# Margin notes on Kutzelnigg's field-dependent unitary transformation

### 1. What is assumed

We use atomic units with the SI form of the magnetic coupling, so that a vector potential $\lambda\mathbf A$ turns $\mathbf p=-i\nabla$ into $\mathbf p+\lambda\mathbf A$ for an electron. The real parameter $\lambda$ counts orders in the field. The Dirac Hamiltonian is

$$H=H_0+\lambda H_1,\qquad H_0=\beta c^2+c\,\boldsymbol\alpha\cdot\mathbf p+V,\qquad H_1=c\,\boldsymbol\alpha\cdot\mathbf A. \tag{1}$$

In two-by-two blocks, $\beta=\mathrm{diag}(1,-1)$, $\boldsymbol\Sigma=\mathrm{diag}(\boldsymbol\sigma,\boldsymbol\sigma)$ and $\boldsymbol\alpha=\gamma_5\boldsymbol\Sigma$, where $\gamma_5$ has unit blocks off the diagonal and zero blocks on it. An operator is *even* if it commutes with $\beta$ and *odd* if it anticommutes with it. Thus $\boldsymbol\Sigma$ is even and $\boldsymbol\alpha$ is odd. Braces denote an anticommutator. For vector operators that commute with the Dirac matrices, the Pauli algebra gives

$$(\boldsymbol\alpha\cdot\mathbf a)(\boldsymbol\alpha\cdot\mathbf b)=\mathbf a\cdot\mathbf b+i\,\boldsymbol\Sigma\cdot(\mathbf a\times\mathbf b). \tag{2}$$

There are three premises.

- The potential energy $V$ is a static function of position times the unit matrix. The field $\mathbf A$ is static, real and smooth, with $\nabla\cdot\mathbf A=0$ and $\mathbf B=\nabla\times\mathbf A$.
- $H_0$ has a normalised eigenfunction $\psi_0$ with an isolated eigenvalue $E_0$. It is nondegenerate within a symmetry sector that $H_0$, $H_1$ and $\beta$ leave invariant. The whole one-electron spectrum is retained, including the negative-energy continuum.
- Series in $\lambda$ are compared order by order. The functions that occur lie in the domains of the operators applied to them, so that adjoints can be taken without boundary terms.

### 2. Where diamagnetism sits before the transformation

Write $E=E_0+\lambda E_1+\lambda^2E_2+\dots$ and $h=H_0-E_0$, and let $\langle\cdots\rangle$ be an expectation value in $\psi_0$. Rayleigh–Schrödinger theory gives $E_1=\langle H_1\rangle$ and

$$h\psi_1=-(H_1-E_1)\psi_0,\qquad P\equiv\langle\psi_0|H_1-E_1|\psi_1\rangle=-\langle\psi_1|h|\psi_1\rangle. \tag{3}$$

We call $P$ the response term. A Hamiltonian with a further term $\lambda^2H_2$ has $E_2=P+\langle H_2\rangle$. Equation (1) has no such term, so expansion in the other eigenstates $k$ of $H_0$, with energies $\varepsilon_k$, gives

$$E_2=P=-\sum_{k\ne0}\frac{|\langle k|H_1|\psi_0\rangle|^2}{\varepsilon_k-E_0}, \tag{4}$$

where the sum includes integrals over the continua. No state above $E_0$ makes a positive contribution. For the lowest bound state, a positive (diamagnetic) $E_2$ must therefore come from the negative-energy continuum. The aim is to display diamagnetism as an expectation value instead.

### 3. How the generator is fixed

Define $\tilde H=e^{-\lambda\tau}He^{\lambda\tau}$. The commutator expansion gives $\tilde H=H_0+\lambda\tilde H_1+\lambda^2\tilde H_2+O(\lambda^3)$, with

$$\tilde H_1=H_1+[H_0,\tau],\qquad \tilde H_2=[H_1,\tau]+\tfrac12[[H_0,\tau],\tau]. \tag{5}$$

We want the commutator of $\beta c^2$ with $\tau$ to cancel $H_1$. Since $\boldsymbol\alpha$ is odd, $[\beta c^2,\beta\,\boldsymbol\alpha\cdot\mathbf A]=2c^2\,\boldsymbol\alpha\cdot\mathbf A$. The cancellation is thus achieved by

$$\tau=-\frac{\beta\,\boldsymbol\alpha\cdot\mathbf A}{2c}. \tag{6}$$

The minus sign belongs to the order of the exponentials chosen above; the opposite order needs the opposite sign.

Because $(\beta\boldsymbol\alpha)^\dagger=\boldsymbol\alpha\beta=-\beta\boldsymbol\alpha$, the generator is anti-Hermitian and its exponential is unitary. Equation (2) gives $(\boldsymbol\alpha\cdot\mathbf A)^2=A^2$ with $A=|\mathbf A|$, hence $\tau^2=-A^2/4c^2$. The even and odd powers then sum separately:

$$e^{\lambda\tau}=\cos\frac{\lambda A}{2c}-\frac{\beta\,\boldsymbol\alpha\cdot\mathbf A}{A}\,\sin\frac{\lambda A}{2c}.$$

This is a unitary matrix at each point of space. It mixes upper and lower components and leaves the density $\psi^\dagger\psi$ unchanged.

### 4. Why a commutator becomes an anticommutator

The potential commutes with $\tau$ by the first premise, and the rest-energy term has cancelled $H_1$. What remains in (5) is the kinetic term. Moving $\beta$ to the left through $\boldsymbol\alpha\cdot\mathbf p$ changes one sign:

$$\tilde H_1=-\tfrac12[\boldsymbol\alpha\cdot\mathbf p,\beta\,\boldsymbol\alpha\cdot\mathbf A]=\frac\beta2\{\boldsymbol\alpha\cdot\mathbf p,\boldsymbol\alpha\cdot\mathbf A\}.$$

By (2), the anticommutator equals $\mathbf p\cdot\mathbf A+\mathbf A\cdot\mathbf p+i\boldsymbol\Sigma\cdot(\mathbf p\times\mathbf A+\mathbf A\times\mathbf p)$. The product rule gives $\mathbf p\cdot\mathbf A=\mathbf A\cdot\mathbf p-i\nabla\cdot\mathbf A$ and $\mathbf p\times\mathbf A+\mathbf A\times\mathbf p=-i\mathbf B$. With $\nabla\cdot\mathbf A=0$,

$$\tilde H_1=\beta N,\qquad N=\mathbf A\cdot\mathbf p+\tfrac12\boldsymbol\Sigma\cdot\mathbf B. \tag{7}$$

This operator is even and contains no $c$. No expansion in $1/c$ was used to obtain it.

### 5. Where the factor one half comes from, and what is left over

Substituting $[H_0,\tau]=\tilde H_1-H_1$ into (5) removes the double commutator:

$$\tilde H_2=\tfrac12[H_1,\tau]+\tfrac12[\tilde H_1,\tau].$$

The first commutator is $[H_1,\tau]=-\tfrac12[\boldsymbol\alpha\cdot\mathbf A,\beta\,\boldsymbol\alpha\cdot\mathbf A]=\beta A^2$. It entered (5) with weight one, and the double commutator has taken half of it away.

For the second commutator, $N$ is even and $\boldsymbol\alpha\cdot\mathbf A$ is odd, so $[\beta N,\beta\,\boldsymbol\alpha\cdot\mathbf A]=\{N,\boldsymbol\alpha\cdot\mathbf A\}$. The Pauli algebra gives $\{\boldsymbol\Sigma\cdot\mathbf B,\boldsymbol\alpha\cdot\mathbf A\}=2\gamma_5\,\mathbf A\cdot\mathbf B$. Therefore

$$\tilde H_2=\tfrac12\beta A^2+R,\qquad R=-\frac{\{N,\boldsymbol\alpha\cdot\mathbf A\}}{4c}=-\frac{\{\mathbf A\cdot\mathbf p,\boldsymbol\alpha\cdot\mathbf A\}+\gamma_5\,\mathbf A\cdot\mathbf B}{4c}. \tag{8}$$

The remainder $R$ is odd and carries one factor $1/c$. The upper blocks of $\beta N$ and $\tfrac12\beta A^2$ are the field terms of the Pauli operator $\tfrac12[\boldsymbol\sigma\cdot(\mathbf p+\lambda\mathbf A)]^2$. The lower blocks have the opposite sign. Since $H_0$ is unchanged, these operators act on the same four-component $\psi_0$ as before.

### 6. Why the total does not change

The first-order energy is unchanged because $\langle[H_0,\tau]\rangle=0$ in an eigenstate. Next, $[H_0,\tau]\psi_0=h\tau\psi_0$, so the transformed first-order equation $h\tilde\psi_1=-(\tilde H_1-E_1)\psi_0$ is solved by $\tilde\psi_1=\psi_1-\tau\psi_0$. An added multiple of $\psi_0$ would not affect (3). The new response term is

$$\tilde P=-\langle\tilde\psi_1|h|\tilde\psi_1\rangle=P+\langle\tau\psi_0|h\psi_1\rangle+\langle h\psi_1|\tau\psi_0\rangle-\langle\tau\psi_0|h|\tau\psi_0\rangle.$$

By (3) and $\tau^\dagger=-\tau$, the two middle terms add up to $-\langle[H_1,\tau]\rangle$. For the last term, expand $[[H_0,\tau],\tau]=h\tau^2-2\tau h\tau+\tau^2h$ and use $h\psi_0=0$. This gives $\langle\tau\psi_0|h|\tau\psi_0\rangle=\tfrac12\langle[[H_0,\tau],\tau]\rangle$. Comparison with (5) shows that $\tilde P=P-\langle\tilde H_2\rangle$, that is,

$$E_2=P=\tilde P+D+\langle R\rangle,\qquad D=\tfrac12\langle\beta A^2\rangle. \tag{9}$$

The proof of $\tilde P=P-\langle\tilde H_2\rangle$ did not use the form (6). The division into response and expectation value thus depends on the generator, while the sum does not. Both sides of (9) are quadratic in $\mathbf A$. Applying it to $\mathbf A_a+\mathbf A_b$ and subtracting the results for $\mathbf A_a$ and $\mathbf A_b$ proves the same invariance for mixed second-order properties.

### 7. What a uniform field simplifies

Take $\mathbf A=\tfrac12\hat{\mathbf z}\times\mathbf r$, so that $\mathbf B=\hat{\mathbf z}$ and $\lambda$ is the flux density. The magnetisability is $\xi=-2E_2$. Take $V=-Z/r$ for a fixed point nucleus at the origin. Define

$$\zeta=Z/c,\qquad\gamma=\sqrt{1-\zeta^2},\qquad\mu=2\gamma+1,$$

and assume $\zeta<\sqrt3/2$, so that radial solutions behaving as $r^{-\gamma}$ are not square integrable.

Rotational symmetry about $z$ makes $j_z=l_z+\tfrac12\Sigma_z$ commute with $H_0$, $H_1$ and $\beta$. We work in the sector $j_z=\tfrac12$, where the 1s level is nondegenerate. Since $\mathbf A\cdot\mathbf p=\tfrac12l_z$, we have $N=\tfrac12j_z+\tfrac14\Sigma_z$. Also $\{\Sigma_z,\boldsymbol\alpha\cdot\mathbf A\}=2\gamma_5A_z=0$. Within the sector, (7) and (8) reduce to

$$\tilde H_1=\tfrac14\beta(1+\Sigma_z),\qquad R=-\frac{H_1}{8c^2}. \tag{10}$$

### 8. The expectation values in the 1s state

A spinor in the channel with Dirac quantum number $\kappa$ has upper component $G\,\Omega_\kappa/r$ and lower component $iF\,\Omega_{-\kappa}/r$. The normalised spherical spinors obey $\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_\kappa=-\Omega_{-\kappa}$. The Dirac–Coulomb ground state has $\kappa=-1$, $E_0=c^2\gamma$ and

$$(G,F)=(a_+,-a_-)\,\rho,\qquad a_\pm=\sqrt{1\pm\gamma},\qquad\rho=\sqrt{\frac{Z}{\Gamma(\mu)}}\;x^\gamma e^{-x/2},\qquad x=2Zr.$$

Euler's integral gives $\int_0^\infty\rho^2x^k\,dx=Z$, $Z\mu$ and $Z\mu(\mu+1)$ for $k=0,1,2$. The upper and lower components therefore have weights $(1\pm\gamma)/2$.

The angular functions are $\Omega_{-1}=(1,0)^T/\sqrt{4\pi}$ and $\Omega_1=-(\cos\theta,\,e^{i\phi}\sin\theta)^T/\sqrt{4\pi}$. The mean of $\sigma_z$ in $\Omega_1$ is the spherical average of $\cos^2\theta-\sin^2\theta$, which is $-\tfrac13$. The rest of $\sigma_z\Omega_1$ has orbital angular momentum 1, is orthogonal to $\Omega_1$ and has squared norm $\tfrac89$. It is therefore a multiple of $\Omega_{-2}$, whose phase we fix by

$$\sigma_z\Omega_{-1}=\Omega_{-1},\qquad\sigma_z\Omega_1=-\tfrac13\Omega_1+\tfrac{2\sqrt2}{3}\,\Omega_{-2}. \tag{11}$$

Equation (10) now gives $E_1=\tfrac14(1+\gamma)-\tfrac1{12}(1-\gamma)=\mu/6$. In $D$ we have $A^2=\tfrac14r^2\sin^2\theta$. Both components have isotropic densities, so $\sin^2\theta$ averages to $\tfrac23$. They share one radial shape, so $\beta$ contributes the factor $\gamma$. With $\langle r^2\rangle=\mu(\mu+1)/4Z^2$,

$$D=\frac{\gamma(\gamma+1)\mu}{24Z^2},\qquad\langle R\rangle=-\frac{\mu}{48c^2}=-\frac{(1-\gamma^2)\mu}{48Z^2}. \tag{12}$$

The odd operator of order $1/c$ thus has an expectation value of order $1/c^2$.

### 9. Which channels respond

To check (9) without using it, we calculate $P$ and $\tilde P$ separately. The off-diagonal blocks of $H_1$ are $\tfrac12crW$, where $W=\boldsymbol\sigma\cdot(\hat{\mathbf z}\times\hat{\mathbf r})=-\tfrac i2[\sigma_z,\boldsymbol\sigma\cdot\hat{\mathbf r}]$. From (11),

$$W\Omega_{-1}=-\tfrac{2i}3\Omega_1+\tfrac{i\sqrt2}3\Omega_{-2},\qquad W\Omega_1=\tfrac{2i}3\Omega_{-1}-\tfrac{i\sqrt2}3\Omega_2.$$

Hence the sources $(H_1-E_1)\psi_0$ and $(\tilde H_1-E_1)\psi_0$ both lie in the channels $\kappa=-1$ and $\kappa=2$. Let $S$ be the pair of radial functions of a source in one channel. That channel contributes $P_\kappa=-\int S^TX\,dr$, where $h_\kappa X=S$ and the radial form of $h$ is

$$h_\kappa=2Zc\begin{pmatrix}\dfrac{1-\gamma}{2\zeta}-\dfrac\zeta x&-\dfrac d{dx}+\dfrac\kappa x\\ \dfrac d{dx}+\dfrac\kappa x&-\dfrac{1+\gamma}{2\zeta}-\dfrac\zeta x\end{pmatrix}.$$

Substitute

$$X=\frac{1}{4Z^2}\,T\begin{pmatrix}u\\v\end{pmatrix},\qquad T=\begin{pmatrix}a_+&a_+\\-a_-&a_-\end{pmatrix},\qquad s=xT^TS,$$

and multiply the radial equation by $xT^T$. The relations $a_+a_-=\zeta$, $a_+^2+a_-^2=2$ and $a_+^2-a_-^2=2\gamma$ turn it into

$$-(1+\kappa)u+\Lambda_-v=s_1,\qquad\Lambda_+u+(\kappa-1)v=s_2,\qquad\Lambda_\pm=\pm x\frac d{dx}+\frac x2-\gamma. \tag{13}$$

The operators $\Lambda_\pm$ are adjoint to each other in the product $(f|g)=\int_0^\infty fg\,dx/x$, and

$$P_\kappa=-\frac{(s_1|u)+(s_2|v)}{8Z^3}. \tag{14}$$

With $y=x\rho$ and $\eta=\sqrt2/6$, the four sources are:

| Operator | $\kappa$ | $S$ | $(s_1,s_2)$ |
|---|---|---|---|
| $H_1$ | $-1$ | $-\tfrac13cr\,(F,G)-E_1(G,F)$ | $\tfrac13y\,(x-\mu,\,-\gamma\mu)$ |
| $H_1$ | $2$ | $\eta\,cr\,(F,G)$ | $\eta\,y\,(-x,\,0)$ |
| $\tilde H_1$ | $-1$ | $(\tfrac12G,-\tfrac16F)-E_1(G,F)$ | $\tfrac23\zeta^2y\,(0,\,1)$ |
| $\tilde H_1$ | $2$ | $-\eta\,(0,F)$ | $\eta(1-\gamma)\,y\,(-1,\,1)$ |

Differentiation gives $\Lambda_+y=y$ and $\Lambda_-y=(x-\mu)y$. The moments of Note 8 give $(y|y)=Z\mu$ and $(y|xy)=Z\mu(\mu+1)$.

### 10. The channel $\kappa=-1$ is solved in closed form

For $H_1$, equations (13) are satisfied by $v=y/3$ and $u=(2-\gamma\mu)y/3$. The numerator in (14) is then $\tfrac29Z\mu(1-\gamma\mu)$. For $\tilde H_1$ they are satisfied by $v=0$ and $u=\tfrac23\zeta^2y$. Since $s_1=0$ as well, both products in (14) vanish. Thus

$$P_{-1}=\frac{\mu(\gamma\mu-1)}{36Z^2},\qquad\tilde P_{-1}=0. \tag{15}$$

### 11. The channel $\kappa=2$ needs one series

Eliminating $v=s_2-\Lambda_+u$ from (13) leaves $Qu=w$, where $w=\Lambda_-s_2-s_1$ and

$$Q=3+\Lambda_-\Lambda_+=-\Big(x\frac d{dx}\Big)^2+\frac{x^2}4-\Big(\gamma+\frac12\Big)x+\gamma_2^2,\qquad\gamma_2=\sqrt{4-\zeta^2}.$$

As the sum of 3 and a nonnegative operator, $Q$ is invertible. Equation (14) becomes $P_2=[(w|Q^{-1}w)-(s_2|s_2)]/8Z^3$.

From Note 9, $Qy=(x+2-2\gamma)y$ and $(y|Qy)=4Z\mu$. The two sources can therefore be written as

$$w=\eta\,[Qy-2(1-\gamma)y],\qquad\tilde w=\eta(1-\gamma)\,[Qy-2y].$$

Define $J=(y|Q^{-1}y)/Z$. For any constant $k$, the quadratic form of $Q^{-1}$ on $Qy-ky$ equals $Z(4\mu-2k\mu+k^2J)$. Setting $k=2(1-\gamma)$ and $k=2$, and using $\eta^2=\tfrac1{18}$, we obtain

$$P_2=\frac{\gamma\mu+(1-\gamma)^2J}{36Z^2},\qquad\tilde P_2=\frac{(1-\gamma)^2(4J-\mu)}{144Z^2}. \tag{16}$$

To evaluate $J$, use the complete set $\varphi_n=x^{\gamma_2}e^{-x/2}L_n^{(2\gamma_2)}(x)$. Laguerre's differential equation gives $Q\varphi_n=(n+\delta)x\varphi_n$ with $\delta=\gamma_2-\gamma$. The orthogonality relation reads $(\varphi_m|x\varphi_n)=\Gamma(n+2\gamma_2+1)/n!$ for $m=n$, and zero otherwise. Rodrigues' formula and $n$ integrations by parts give

$$(\varphi_n|y)=\sqrt{\frac Z{\Gamma(\mu)}}\;\frac{\Gamma(\gamma_2+\gamma+1)\,\Gamma(n+\delta)}{n!\,\Gamma(\delta)}.$$

The coefficient of $\varphi_n$ in $Q^{-1}y$ is $(\varphi_n|y)/[(n+\delta)(\varphi_n|x\varphi_n)]$, so

$$J=\frac{\Gamma(\gamma_2+\gamma+1)^2}{\Gamma(\mu)\,\Gamma(\delta)^2}\sum_{n=0}^\infty\frac{\Gamma(n+\delta)^2}{n!\,(n+\delta)\,\Gamma(n+2\gamma_2+1)}. \tag{17}$$

By Stirling's formula the terms fall as $n^{-2\gamma-3}$. The series converges, and $J$ stays finite as $\zeta\to0$.

### 12. The two totals compared

The terms in $J$ are the same in $P_2$ and $\tilde P_2$. The other terms of $D+\langle R\rangle+\tilde P_2$ add up to $\mu/144Z^2$ times

$$6\gamma(\gamma+1)-3(1-\gamma^2)-(1-\gamma)^2=4(2\gamma^2+2\gamma-1).$$

The other terms of $P_{-1}+P_2$ add up to $\mu/36Z^2$ times $\gamma\mu-1+\gamma=2\gamma^2+2\gamma-1$. The totals agree, as (9) requires, and both give

$$\xi=-\frac{(2\gamma+1)(2\gamma^2+2\gamma-1)+(1-\gamma)^2J}{18Z^2}. \tag{18}$$

As $\zeta\to0$ this tends to $\xi_{\rm nr}=-1/2Z^2$. Put $\gamma=1-\tfrac12\zeta^2+O(\zeta^4)$. In the ratio $\xi/\xi_{\rm nr}$, the term $D$ supplies $1-\tfrac{13}{12}\zeta^2$, the remainder supplies $-\tfrac14\zeta^2$, and $\tilde P$ begins at order $\zeta^4$. Hence

$$\xi/\xi_{\rm nr}=1-\tfrac43\zeta^2+O(\zeta^4).$$

Dropping $R$ would change the leading relativistic correction.

### 13. The numbers at Z = 50

With $c$ = 137.036, we have $\zeta$ = 0.364868, $\gamma$ = 0.931059 and $\gamma_2$ = 1.96644. The series (17) gives $J$ = 0.809843. In the atomic unit $e^2a_0^2/m_e$, the nonrelativistic value is $\xi_{\rm nr}$ = −2.00 × 10⁻⁴. Each entry below is $-2$ times the corresponding energy coefficient in (12), (15) or (16).

| Form | Term | Contribution to $\xi$ (a.u.) | Divided by $\xi_{\rm nr}$ |
|---|---|---|---|
| Original | $P_{-1}$ | −1.05886 × 10⁻⁴ | 0.529429 |
| Original | $P_2$ | −5.93034 × 10⁻⁵ | 0.296517 |
| Original | **total** | −1.65189 × 10⁻⁴ | 0.825946 |
| Transformed | $D$ | −1.71530 × 10⁻⁴ | 0.857649 |
| Transformed | $\langle R\rangle$ | 6.3505 × 10⁻⁶ | -0.031752 |
| Transformed | $\tilde P=\tilde P_2$ | −9.96 × 10⁻⁹ | 0.000050 |
| Transformed | **total** | −1.65189 × 10⁻⁴ | 0.825946 |

The magnetisability is negative, and its magnitude is 17.4 % below the nonrelativistic one. Omitting $R$ would overstate that magnitude by 3.84 %.

In the original form the whole of $\xi$ is response. After the transformation the response accounts for a fraction 6.03 × 10⁻⁵ of it, and the two expectation values supply the rest. This residual $\tilde P$ is positive, so by the argument of Note 2 it still contains a contribution from the negative-energy continuum.

The curve for $D+\langle R\rangle$ almost coincides with the total (18) when their contributions to $\xi/\xi_{\rm nr}$ are plotted against $Z$, so the transformed response stays small nearly up to the limit $\zeta=\sqrt3/2$; the total is drawn with the first four terms of (17). The term $D$ alone lies above the total, and the gap is almost entirely the contribution of $R$. The expansion $1-\tfrac43\zeta^2$ is still close at $Z$ = 50 but falls well below the total for the heaviest nuclei.

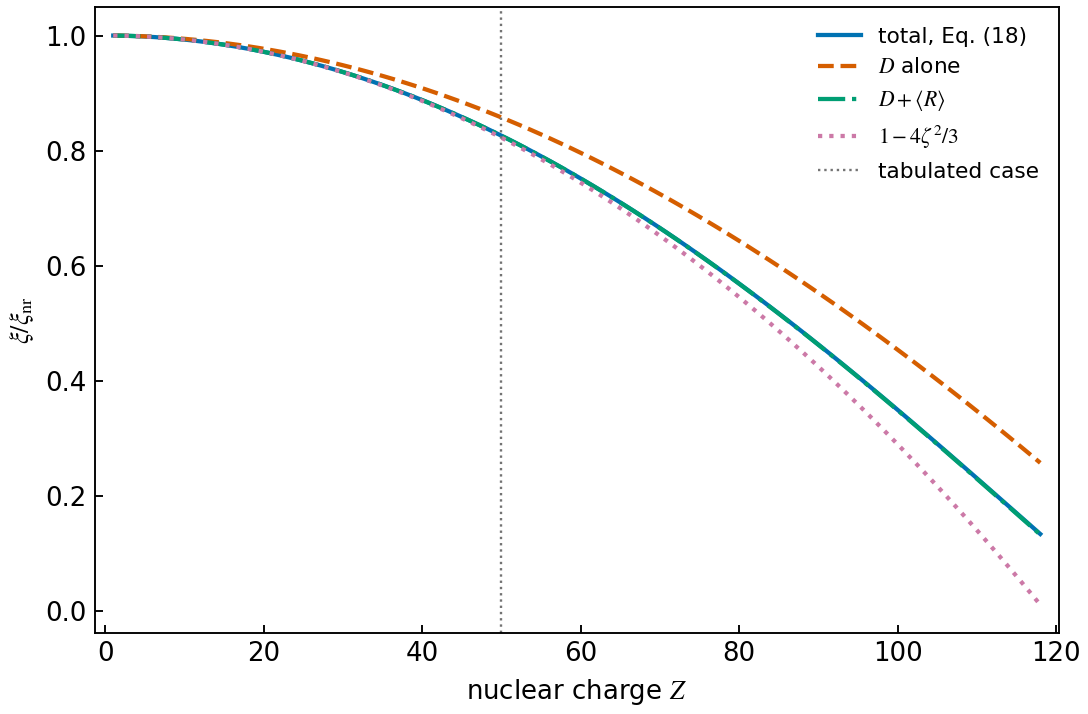

